How far does paddle stirring reach into a resist trench?

A long trench of width w = 20 µm and depth H = 60 µm is open to electrolyte that a reciprocating paddle drives across its mouth. The question is how the flow at a plane 20 µm above the trench floor responds when one condition is changed: the shear rate, the paddle frequency, the trench width or the resist thickness.

Premises and conventions

Let x run across the trench from its midplane and y run downward from the mouth. The flow is two-dimensional and incompressible, with u = ∂ψ/∂y across the trench and v = −∂ψ/∂x downward. Above the flat resist, far from the mouth, the flow is a uniform shear of rate G(t). The trench is isolated, and the model continues its walls downward without a floor. The floor thus serves to mark the plane of interest, at y = H − 20 µm = 40 µm.

The assumed shear-rate amplitude is 100 s⁻¹, the assumed paddle frequency 1 Hz and the assumed kinematic viscosity ν = 1 mm²/s. With ω the angular frequency, the squared Womersley number is ωw²/ν = 0.00251 and the Reynolds number is Gw²/ν = 0.0400. Both are below 1/10, and the model drops the unsteady and inertial terms. What remains is the creeping-flow equation ∇⁴ψ = 0.

Stop and predict: the paddle reverses. What happens to the eddies in the trench?

The equation and wall conditions are linear, and time enters through G(t) alone. Reversing G reverses every velocity and leaves the eddy boundaries in place.

Step 1. Find the decaying flow

Mirroring the trench in its midplane turns the shear G into −G. By linearity, u must then be even in x, and so is the decaying part of ψ. Try

ψ = f(ξ) exp(−sy/w), with ξ = x/w.

The creeping-flow equation becomes f⁗ + 2s²f″ + s⁴f = 0. Its even solutions are combinations of cos(sξ) and ξ sin(sξ). The combination that vanishes at both walls, ξ = ±1/2, is, up to a factor,

f = sin(s/2) cos(sξ) − 2ξ cos(s/2) sin(sξ).

Stop and predict: which wall condition is still missing, and what does it fix?

The velocity along the wall must vanish too, so f′(1/2) = 0. Differentiation gives f′(1/2) = −(s + sin s), hence

s + sin s = 0.

No positive real s satisfies this. Put s = p + iq with p > 0 and, choosing one of each conjugate pair, q > 0. The real and imaginary parts are

p + sin p cosh q = 0 and q + cos p sinh q = 0.

Both sin p and cos p are therefore negative. The smallest possible p has the form π + θ, where cos θ = q/sinh q and 0 < θ < π/2. The real part then requires

g(q) = cosh q sin θ − π − θ = 0.

Its slope is g′ = sinh q sin θ + (q coth q − 1) dθ/dq. Every factor here is positive, so g rises steadily from −π and crosses zero once. The crossing gives

p = 4.212, q = 2.251.

All other roots in this family have larger p. Far below the mouth, the mode with this root remains, provided that the mouth flow excites it. The model uses this one mode at the plane of interest.

Step 2. Read off the eddies

Moving down by Λ = πw/q multiplies exp(−sy/w) by −exp(−πp/q). The minus sign reverses the circulation. The eddy spacing is thus

Λ = 1.40 w = 27.9 µm,

and each eddy is weaker than the one above by the factor exp(πp/q) = 358.

Step 3. Build a law for changes

With inertia and unsteadiness dropped, w is the one length in the floorless model and Gw is its velocity scale. On the midplane, therefore,

u(0, y, t) = G(t) w Re[c exp(−sy/w)],

where c is a complex number independent of G, w and y. Because the cosine hidden in this expression passes through zero, compare its envelope instead:

E = |c| |G| w exp(−py/w).

From here on, G in E denotes the shear-rate amplitude. The unknown |c| cancels from every ratio.

Stop and predict: for a small fractional change, which matters more at the chosen plane, shear rate or width?

Shear rate enters E once, as a factor. Width enters as a factor and again in the exponent, and both effects have the same sign:

∂ln E/∂ln G = 1
∂ln E/∂ln w = 1 + py/w = 9.42.

Width matters more. Now make four separate changes, each starting from the original trench.

Change A. Double the shear-rate amplitude

Reason first: the flow strengthens everywhere by the same factor, but the exponential decay turns this gain into a small shift in depth.

Calculate: E doubles. The depth at which a chosen envelope value is reached increases by

Δy = (w/p) ln 2 = 3.29 µm.

The eddy spacing stays the same because G does not enter Λ.

Change B. Double the paddle frequency, keeping the shear-rate amplitude

Stop and predict the sign before reading on.

Frequency has no place in E. The squared Womersley number becomes 0.00503, still below 1/10, and the model still drops the unsteady term. The predicted change in E is zero. The eddies reverse twice as often, with the same velocity at the same phase of the paddle cycle.

Change C. Narrow the trench to 16 µm

Reason first: the velocity scale Gw falls, and the fixed plane now lies more trench widths below the mouth. Both effects weaken the flow.

Calculate, with w′ the new width:

E′/E = (w′/w) exp[−py(1/w′ − 1/w)] = 0.0974.

The factor w′/w alone would give 0.80; the exponent supplies the rest of the loss. The eddy spacing shrinks to 22.3 µm, while the strength ratio between neighbouring eddies is unchanged because w cancels from it.

Change D. Thicken the resist to 80 µm

Keep the plane of interest 20 µm above the floor and keep the shear rate at the mouth.

Stop and predict: the plane moves down by one trench width. Is the loss larger or smaller than in change C?

The velocity scale is unchanged, but the added depth contributes a full factor exp(−p):

E′/E = exp[−p(H′ − H)/w] = 0.0148,

where H′ is the new depth. This loss is larger than in change C.

Can the paddle make up for it? Linearity asks for a shear rate larger by 1/0.0148 = 67.5. At that shear rate the Reynolds number would be 2.70, which is above 1. The remedy violates the small-Reynolds-number premise from which its size was calculated, so the creeping-flow law cannot vouch for it.

The four answers

A. Shear rate doubled: E is multiplied by 2.
B. Frequency doubled at fixed shear rate: E is multiplied by 1.
C. Width reduced to 16 µm: E is multiplied by 0.0974.
D. Resist thickened to 80 µm: E is multiplied by 0.0148.

The pattern follows from E: shear rate multiplies the flow, whereas the ratio of depth to width sits in the exponent.

The line for the narrower trench falls most steeply. Plotted against depth is the envelope E, relative to its value at y = 40 µm in the original trench, for the original conditions (w = 20 µm, shear-rate amplitude 100 s⁻¹), for twice that amplitude at the same width, and for a width of 16 µm at the original amplitude. Doubling the shear rate gives a parallel line slightly above the original, whereas thickening the resist means following the original line down from the first marked plane to the second.

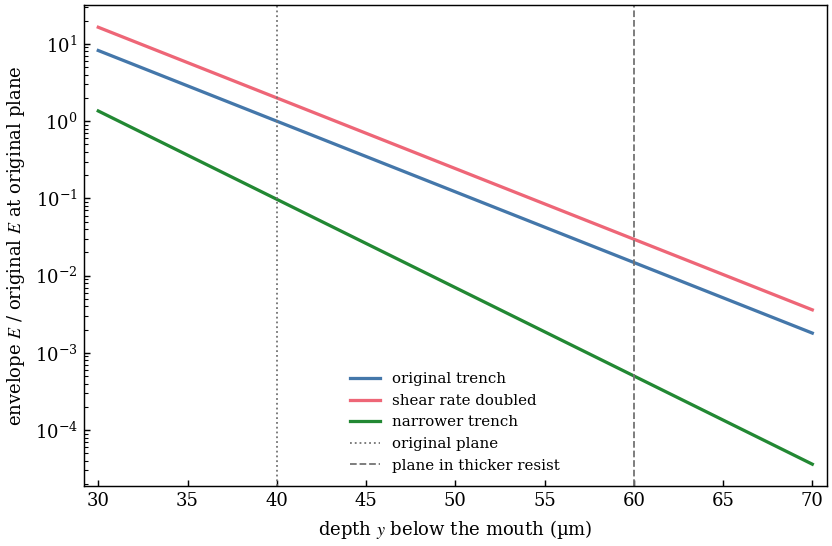

